Dear colleague,

The Burgess-Wheeler rule for the lower flammability limit of a preheated feed,

L(T)/L(T₀) = 1 − (T − T₀)/(T_f − T₀),   (1)

rests on a heat capacity that does not change with temperature. If the heat capacity rises linearly instead, the limit at T lies above this line. To first order the relative excess is half the fractional rise of the heat capacity between T₀ and T. For a model methane feed that enters a combustion abatement unit at 700 K, with T₀ = 300 K and the assumed parameters given further down, the first-order excess is 4 percent of the line's value. Keeping all orders of the linear heat capacity brings it to 3.57 percent.

The sign of this correction depends on how the constant heat capacity was chosen. There is a second straight line, also drawn with a constant heat capacity, that lies above the true limit of the model. So I want to show you where the constancy enters, and then which line errs in which direction.

First, the premises. L is the mole fraction of methane in the feed at the lower limit, T is the temperature at which the feed enters, and T₀ is a reference temperature, with T₀ ≤ T < T_f. A mixture counts as being at its limit when its adiabatic flame temperature at constant pressure equals T_f, and T_f is the same for every T. The gases are ideal, the methane burns completely to carbon dioxide and water vapour, and oxygen is in excess. No heat is lost, and changes of kinetic energy are left out of the balance. At any given temperature all species have the same molar heat capacity C, at constant pressure. Whether C varies with temperature is left open for now.

The reaction is

CH₄ + 2 O₂ → CO₂ + 2 H₂O.

Three moles of gas become three moles of gas, so one mole of feed gives one mole of burnt gas. Let q be the heat released per mole of methane when reactants and products are at the same temperature. By Kirchhoff's law, dq/dT is the heat capacity of the reactants minus that of the products. Here this is 3C − 3C = 0. Hence q is independent of temperature even if C is not, and a varying C can be studied without a second correction from q.

Now let one mole of feed at the limit react at its entry temperature T, and let the heat released warm the burnt gas to T_f. Conservation of enthalpy gives

L(T) q = ∫ C(T′) dT′, taken from T to T_f.   (2)

Preheating lowers the limit because it shortens the stretch of temperature that the fuel must pay for. Equation (2) does not require a constant C.

The assumption enters at the next step. With C constant, the integral is C (T_f − T). Dividing by the same expression at T₀ cancels both C and q, and leaves (T_f − T)/(T_f − T₀), which is line (1). The cancellation hides the assumption: no heat capacity is visible in the result, yet every kelvin between T₀ and T_f has been given the same price.

To see what happens without that step, write M(a, b) for the mean of C over the temperatures from a to b, and define the preheat fraction

θ = (T − T₀)/(T_f − T₀).

Then (2) gives, for any C(T),

L(T)/L(T₀) = (1 − θ) M(T, T_f)/M(T₀, T_f).   (3)

The first factor is the straight line. The second compares the mean price of the stretch that is left with the mean price of the whole stretch. If C rises with temperature, preheating removes the cheap, cold part and leaves the expensive, hot part. The mean over what is left then exceeds the mean over the whole, so for T₀ < T < T_f the limit lies above line (1).

For the first correction, take a linear heat capacity,

C(T) = c₀ [1 + b (T − T₀)], with b > 0,

and define β = b (T_f − T₀), the fractional rise of C from T₀ to T_f. The integral in (2) becomes

L(T) q = c₀ (T_f − T₀) [(1 − θ) + (β/2)(1 − θ²)].

Since 1 − θ² = (1 − θ)(1 + θ), a factor 1 − θ comes out. At θ = 0 the bracket is 1 + β/2. The ratio is therefore

L(T)/L(T₀) = (1 − θ)(1 + κθ), with κ = β/(2 + β).   (4)

For small β, κ becomes β/2, and the first correction to the rule is

L(T)/L(T₀) ≈ 1 − θ + (β/2) θ(1 − θ).   (5)

Relative to the line, the first-order correction is βθ/2 = b (T − T₀)/2. The limit flame temperature has dropped out of it. The reason is visible in (3): the mean of a linear function is its value at the midpoint of the interval, and moving the lower end from T₀ to T moves the midpoint by half of T − T₀. The full relative correction κθ is the first-order one divided by 1 + β/2.

In absolute terms the correction is κθ(1 − θ) times L(T₀). It vanishes at T₀, where the two expressions are anchored together, and at T_f, where both limits are zero. It is largest at θ = 1/2, halfway between the two temperatures, where it equals κ/4 times L(T₀).

Now to the second straight line. Subtract (2) at T from (2) at T₀:

L(T) = L(T₀) − (1/q) ∫ C(T′) dT′, taken from T₀ to T.   (6)

T_f has disappeared. If you know the limit at T₀, the heat of combustion and the heat capacity at T₀, it is tempting to set C = c₀ in (6) and write

L_tan(T) = L(T₀) − c₀ (T − T₀)/q.   (7)

This too is a constant-heat-capacity line, but it is a different one. Differentiating (2) gives dL/dT = −C(T)/q, so (7) is the tangent to the limit curve at T₀. Line (1) is the chord from the limit at T₀ to the point where the limit reaches zero, at T_f. When C rises, the slope −C/q becomes steeper with temperature and the curve bends downwards. A curve that bends downwards lies above its chord and below its tangent. In the notation of (4), the tangent is 1 − (1 − κ)θ, and the curve lies below it by κθ², in units of L(T₀).

So the two lines correspond to two choices of the constant. The chord uses the mean of C from T₀ to T_f, and the tangent uses the value at T₀. With a heat capacity that is truly constant the choices coincide, and so do the lines.

Here are the numbers for the abatement unit. The feed is a model methane-air mixture, and these parameters are assumed:

limit flame temperature T_f = 1500 K
heat capacity at T₀, c₀ = 30 J/(mol K)
slope b = 0.0002 per K
heat of combustion q = 800 kJ per mole of methane
oxygen mole fraction of the air = 20 percent

The results below are those of the model and not measured limits of methane. The parameters give β = 0.240 and κ = 0.107. The limit at T₀ follows from (2) and is 5.04 percent. At that limit the air brings more than the two moles of oxygen that each mole of methane needs. For leaner feeds the methane fraction falls and the air fraction grows, so the premise of excess oxygen holds there as well.

At the entry temperature of 700 K the preheat fraction is θ = 0.333. The limits in mole percent of methane, with two further temperatures for comparison, are:

T = 500 K: chord (1) 4.200, curve (4) 4.275, tangent (7) 4.290
T = 700 K: chord (1) 3.360, curve (4) 3.480, tangent (7) 3.540
T = 900 K: chord (1) 2.520, curve (4) 2.655, tangent (7) 2.790

At the entry temperature the chord is too low by 0.120 percentage points and the tangent too high by 0.060 percentage points. The last row is at θ = 1/2, where the chord's error is largest, at 0.135 percentage points.

The entry temperature T runs from T₀ = 300 K to T_f = 1500 K in the plot, which shows the errors of the chord and the tangent against curve (4), with c₀ = 30 J/(mol K), b = 0.0002 per K and q = 800 kJ/mol held fixed. The chord's error is negative and returns to zero at T_f, while the tangent's is positive and keeps growing. Halfway, at 900 K, the two errors are equal in size and opposite in sign.

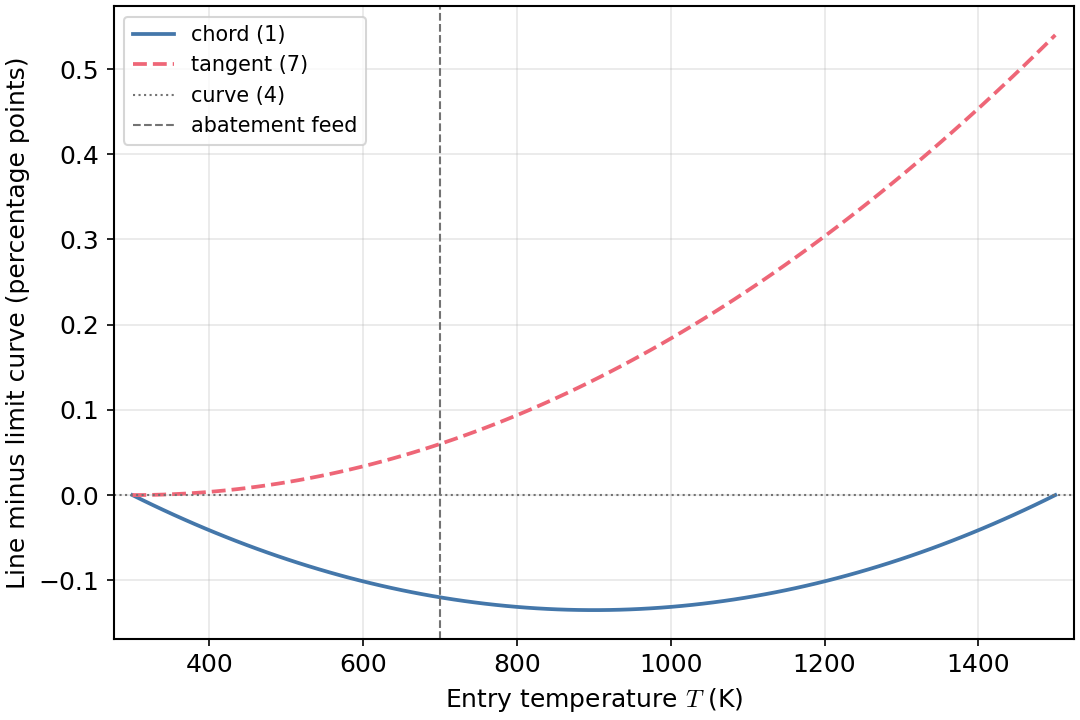

Whether an error is on the safe side depends on which part of the unit you are asking about. In the preheated feed line the mixture should stay below its limit. There the chord is cautious and the tangent is not. Take a feed with 3.5 percent methane at 700 K. The tangent places it below the limit, but the curve places it above: in the model this feed can carry a flame that the tangent denies.

In the combustion zone the mixture should burn, and the roles are exchanged. Take a feed with 3.4 percent methane at the same entry temperature. The chord places it above the limit, but the curve places it below. Solving the enthalpy balance for its flame temperature gives 1483 K, which is 17.2 K short of T_f. Here the chord promises a flame that does not meet the model's criterion.

You may prefer to ask the question in terms of the heater setting: at what entry temperature does a feed of given methane fraction x reach its limit? Put z = 1 − x/L(T₀). Setting (4) equal to x/L(T₀) gives

κθ² + (1 − κ)θ − z = 0,

whose positive root is

θ = {−(1 − κ) + √[(1 − κ)² + 4κz]}/(2κ).   (8)

For the feed with 3.5 percent methane this is an entry temperature of 695 K. The chord gives θ = z, or 667 K, and the tangent gives θ = z/(1 − κ), or 711 K. The chord thus asks you to stop heating 28.4 K early, while the tangent lets you heat 15.6 K too far.

The same curvature affects the limit flame temperature that you would extract from data. Suppose you measure the limit at T₀ and at T, draw a straight line through the two points and read off where it reaches zero. Rule (1) tells you to call that temperature T_f. From (4), the line reaches zero at

T_app = T₀ + (T_f − T₀)/[1 − κ(1 − θ)].   (9)

For θ < 1 this lies above T_f. With the model's limits at 300 K and 700 K, the apparent value is 1592 K, although the limits were generated with 1500 K. An unrecognised rise of the heat capacity looks like a hotter limit flame. As the second temperature approaches T₀, the line becomes the tangent and the apparent value rises to T₀ + (T_f − T₀)(1 + β/2), here 1644 K.

Could you detect the curvature directly? Measure the limit at three equally spaced temperatures T₀, T₀ + s and T₀ + 2s, and form the second difference

Δ = L(T₀) − 2L(T₀ + s) + L(T₀ + 2s).

A straight line gives zero. The linear heat capacity gives

Δ = −c₀ b s²/q.   (10)

With s = 200 K, so that the last point is at 700 K, the model gives Δ = −0.0300 percentage points. If the three limits carry independent errors of equal standard deviation σ, the variance of Δ is (1 + 4 + 1)σ², and its standard deviation is √6 σ. For |Δ| to be three times that, σ must be 0.0041 percentage points. That is the precision to aim for if you want to see the bend without relying on a value of T_f.

The same three points also yield b without c₀, q or T_f. By (6), the total drop from T₀ to T₀ + 2s is 2s c₀(1 + bs)/q. Define

ρ = −2Δ/{s [L(T₀) − L(T₀ + 2s)]}.

Then ρ = b/(1 + bs), and therefore b = ρ/(1 − ρs). If the premises hold, this b should agree with the slope of the heat capacity found by calorimetry.

For everyday use you can keep the simplicity of a single heat capacity and still remove the error of both lines. In (6) the integral over a linear C equals the value at the midpoint of the preheat interval times its length. So

L(T) = L(T₀) − C((T₀ + T)/2) (T − T₀)/q.   (11)

For the abatement feed the midpoint is 500 K and the heat capacity there is 31.2 J/(mol K). Equation (11) then returns 3.480 percent, the value on the curve. The constant has to be evaluated anew for each entry temperature, and that is how the curvature gets back in.

If you know T_f and the limit at T₀, use (1) and multiply by 1 + κθ. If you know q and the heat capacity along the preheat interval, use (11). Under the premises above, with a linear heat capacity, the two routes give the same limit.